# Oscillator strengths from an unconverged Davidson vector

## Model and conventions

A model point defect in a gate oxide has three real, orthonormal singlet excitations. In the Tamm–Dancoff approximation with an adiabatic kernel, its excitation energies are eigenvalues of a constant real symmetric matrix, $Au=\lambda u$. All entries below are assumed. The transition dipole lengths $d_i$ include the spin factor and lie along one axis.

| $i$ | $A_{i1}$ (eV) | $A_{i2}$ (eV) | $A_{i3}$ (eV) | $d_i$ (Å) |
|---|---|---|---|---|
| 1 | 4.0 | 0.3 | 0.2 | 0.5 |
| 2 | 0.3 | 7.0 | 0.4 | 1.0 |
| 3 | 0.2 | 0.4 | 9.0 | 0.8 |

For a unit vector $x$ and free-electron mass $m_e$, define

$$\theta=x^TAx,\quad r=(A-\theta)x,\quad M=d^Tx,\quad f=\frac{2m_e\theta M^2}{3\hbar^2}.$$

The assumed trial vector $x\propto(1,b,0)$, with $b=$ −0.05, gives $\theta=$ 3.9776 eV and $|r|=$ 0.233 eV.

## Wrong attempt

**The conclusion of this section is wrong.** Let $g$ be the distance from $\theta$ to the eigenvalues other than the nearest one, $\lambda$. The energy bound $|\theta-\lambda|\le|r|^2/g$ gives a relative uncertainty $\eta=|r|^2/(g\theta)=$ 0.462 %.

> Since $f$ and $\theta$ come from the same $x$, $f$ has the same relative uncertainty $\eta$.

**Wrong answer:** $f=$ 0.0703 within 0.462 %.

## Symptom

One Olsen step, derived below, replaces $x$ by $(x+t)/|x+t|$. It gives $f=$ 0.0474 with $\eta=$ 0.00598 %. The two claimed intervals do not overlap, so the claims contradict each other.

## Faulty line

The quoted line is at fault. Write $x=u\cos\varphi+w\sin\varphi$, with unit vectors $w\perp u$ and $0\le\varphi\le\pi/2$. Then

$$\theta-\lambda=(w^TAw-\lambda)\sin^2\varphi,\qquad M=d^Tu\cos\varphi+d^Tw\sin\varphi.$$

The energy error is second order in $\varphi$. If $d^Tu$ and $d^Tw$ are nonzero, the error of $f$ is first order.

How fast do the two errors shrink as $x$ approaches $u$? The plot shows the relative errors of $\theta$ and $f$ against $\varphi$ for the model's $A$ and $d_i$, with $u$ the lowest eigenvector and $w$ held fixed at its direction for the trial vector, whose own angle $\varphi=$ 0.0547 rad is marked. On the logarithmic axes the energy error falls about twice as steeply as the error of $f$ at small $\varphi$, and it lies below the error of $f$ over the whole range shown.

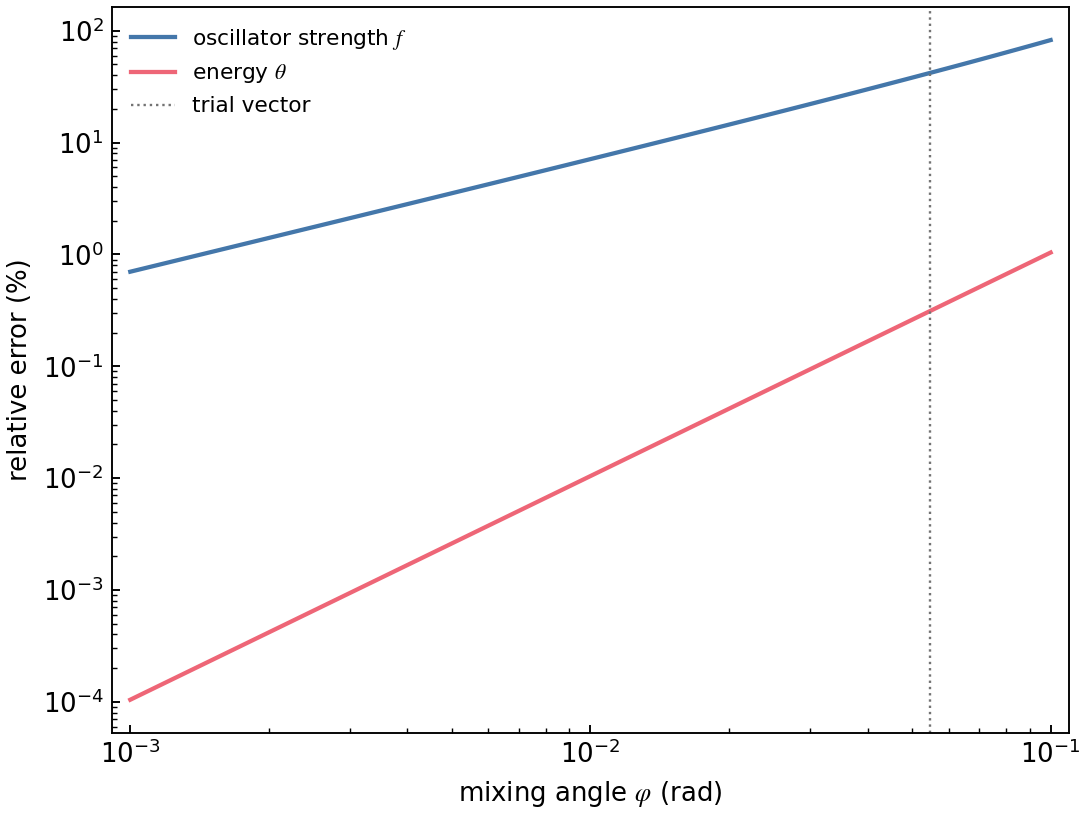

## Mended derivation

**Bounds.** Expanding $x$ in eigenvectors with coefficients $c_j$ gives

$$|r|^2=\sum_j c_j^2(\lambda_j-\theta)^2.$$

Hence some eigenvalue lies within $|r|$ of $\theta$, and $\sin\varphi\le|r|/g$ for a simple nearest eigenvalue.

For $r\ne0$, let $\alpha\le\theta<\beta$ be adjacent eigenvalues. No eigenvalue lies between them, so

$$0\le x^T(A-\alpha)(A-\beta)x=|r|^2-(\theta-\alpha)(\beta-\theta).$$

One of $\alpha,\beta$ is the nearest eigenvalue and the other is at least $g$ away. Therefore $|\theta-\lambda|\le|r|^2/g$.

For the dipole, $|x-u|=2\sin(\varphi/2)\le\sqrt2\sin\varphi$, so

$$|M-d^Tu|\le\delta=\sqrt2\,|d|\,|r|/g.$$

**Correction.** With $D$ the diagonal of $A$, Davidson's correction is $t=-(D-\theta)^{-1}r$. Replacing $D$ by $A$ gives $t=-x$, which adds no direction to the search space. Olsen's projection repairs this, provided the inverses exist and the denominator is nonzero:

$$t=-(D-\theta)^{-1}(r-\epsilon x),\qquad \epsilon=\frac{x^T(D-\theta)^{-1}r}{x^T(D-\theta)^{-1}x}.$$

This choice makes $x^Tt=0$. At $D=A$ it gives $x+t=\epsilon(A-\theta)^{-1}x$, an inverse-iteration step.

In the model, the cosine between Davidson's $t$ and $x$ is −0.975; Olsen's is zero, with $\epsilon=$ 0.00739 eV.

## Size of the error

Here $\lambda$ is the lowest eigenvalue, so $\theta-|r|^2/g\le\lambda\le\theta$. Combining this with $|M|\pm\delta$ puts the converged $f$ between 0.0305 and 0.126.

Diagonalising $A$ gives:

| Quantity | Converged value | Relative error at $x$ |
|---|---|---|
| Energy | 3.9652 eV | 0.312 % |
| $f$ | 0.0495 | 42.0 % |

The wrong attempt promised 0.462 % for both. That holds for the energy and fails for the oscillator strength. After the Olsen step, the error of $f$ has magnitude 4.28 %.